An ion sits at a symmetric site, $Q=0$. Moving it mixes the electronic ground state $|1\rangle$ with an excited state $|2\rangle$, which lies $2\Delta$ higher at $Q=0$. In a two-state model with round parameters, not fitted to any real material, the coupling is $FQ$ with $F=120$ mhartree/bohr. Both unmixed states pull the ion back with the same force $KQ$; the mixing pushes it outward.

Take $\Delta=50$ mhartree. The ion gets a vanishingly small nudge to the right at A, then moves classically and without friction on the lower energy surface $E_-$.

1. At which labelled point is its outward acceleration greatest? What fraction of its peak kinetic energy does it have there?
2. Compare the acceleration at D with that greatest outward value. Then estimate both shaded areas and explain how they are related.
3. What is the weight $w$ of $|2\rangle$ in the electronic state when the ion reaches D? Is the electronic push weakening by then?

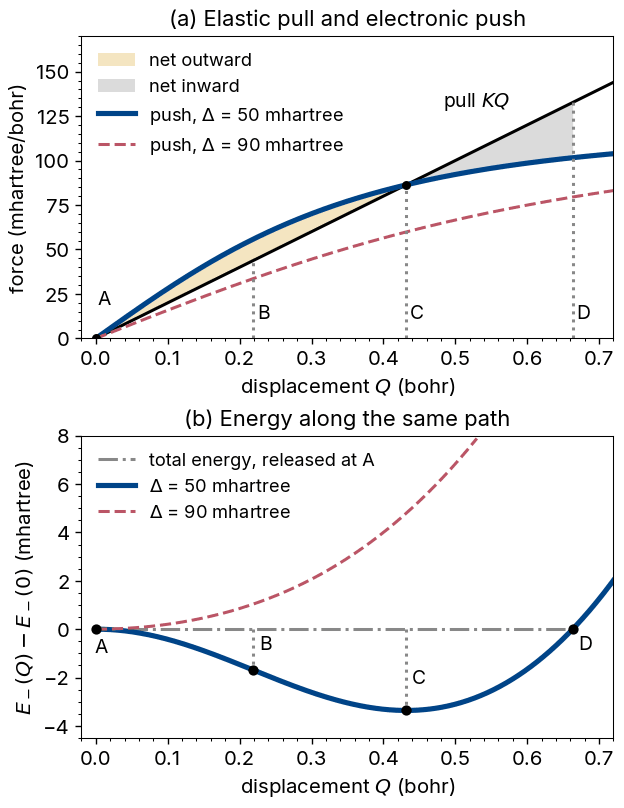

**Solution**

**1.** The net force is the vertical distance between the blue curve and the black line in panel (a). On the outward side this distance is greatest at B, where the two curves run parallel. In panel (b), B is the inflection point, where the descent is steepest. The kinetic energy is the drop from the dash-dotted line to the blue curve: about 1.7 mhartree at B against 3.4 at C, so one half. The ion is still gaining speed after B, because the force has shrunk but not reversed.

**2.** At B the net force is about $56-44=12$ mhartree/bohr outward. At D it is about $133-102=31$ inward, so the acceleration there is some 2.6 times as large.

The yellow region is close to a parabolic segment:

$$\tfrac23\times0.43\times12\approx3.4\ \text{mhartree}.$$

The grey region is nearly a triangle:

$$\tfrac12\times0.23\times31\approx3.6\ \text{mhartree},$$

slightly too much, since the blue curve bows above its chord. The exact areas are equal: the first is the work that speeds the ion up, the second the work that stops it. A long, gentle acceleration is paid back by a short, hard braking.

**3.** Write the electronic state as $c_1|1\rangle+c_2|2\rangle$ with real coefficients and $w=c_2^2$. The coupling energy is $2c_1c_2FQ$, so by the Hellmann–Feynman theorem the push has magnitude

$$2F\sqrt{w(1-w)}.$$

At D this equals about 102 mhartree/bohr, hence $2\sqrt{w(1-w)}=102/120=0.85$. On the lower surface $w<\tfrac12$, so

$$w=\tfrac12\left(1-\sqrt{1-0.85^2}\right)\approx0.24.$$

The push is not weakening: the blue curve rises all the way from A to D. The ion is turned back where the electrons push it harder than anywhere else on its trip. The push can never exceed $F$, its value for an equal mixture, while the elastic pull has no such ceiling.